# Subject: Tension limit for the film at 300 K

Hi Amara,

You asked how much in-plane tension the model film can take at 300 K if it must keep 80% of its unstrained electron mobility along the film normal, [001]. I have calculated curves for 100, 200 and 400 K only, but they are enough to give you the number.

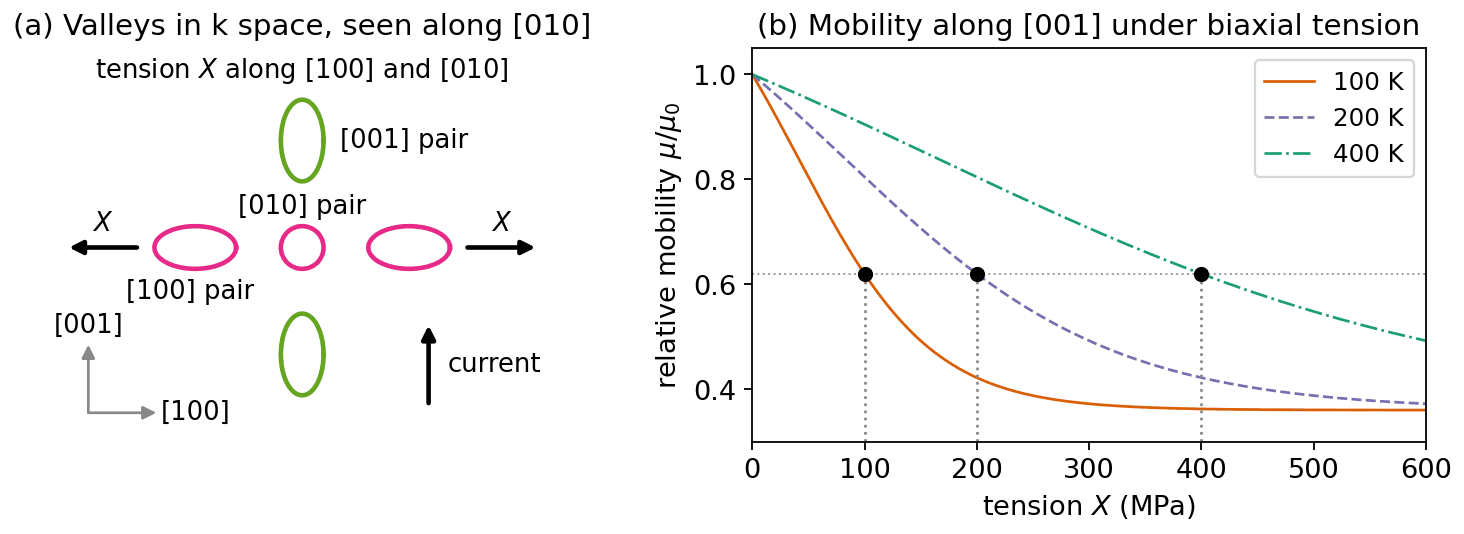

Start with the black dots in panel (b). They sit at the same height, and at each one the tension in MPa equals the temperature in kelvin. Now slide a ruler up to 0.8: the three crossings again lie at tensions in the ratio 1 : 2 : 4. So the relative mobility depends on tension $X$ and temperature $T$ only through $X/T$.

Panel (a) shows where this comes from. Stretching the film in its plane makes it thinner along [001], and this lowers the energy of the green valleys relative to the magenta ones. The energy gap grows in proportion to $X$, while thermal energy, which spreads electrons over all the valleys, grows in proportion to $T$. Their ratio fixes how many electrons sit in the green pair. Those electrons have their heavy mass along the current, so the mobility falls as the pair fills.

**For your film:** find where the 400 K curve crosses 0.8 and multiply that tension by 300/400. I get about **150 MPa**, so I'd take that as the limit.

The same rule tells you what happens if you then cool the film to 150 K with the tension still at 150 MPa. There is no curve for that temperature either, but $X/T$ is now 1 MPa/K, so the height of any black dot is your answer. Please check whether you can live with that value before you plan cold measurements. It is relative to the unstrained film at 150 K, not at 300 K.

Further cooling at fixed tension costs more, but only down to the floor where the 100 K curve flattens. There nearly all electrons are already in the green pair, and the remaining mobility is set by the two effective masses alone:

$$\frac{\mu}{\mu_0}=\frac{3}{1+2m_l/m_t}=\frac{3}{1+2(0.721/0.197)}\approx 0.36$$

Here $\mu_0$ is the unstrained mobility at the same temperature, and $m_l$ and $m_t$ are the masses along and across a valley's long axis, in units of the free-electron mass.

The scaling assumes a dilute electron gas, fixed elastic constants, and a scattering time that is the same in all valleys and unchanged by strain. With heavy doping, the Fermi energy enters as a second energy scale, and $X/T$ alone no longer fixes the answer. If your doping goes that way, send me the carrier density before using the 150 MPa.

Best,
Mateus

Cost: the run behind this took 0.07 s (wall time) on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs, which can slow a run.
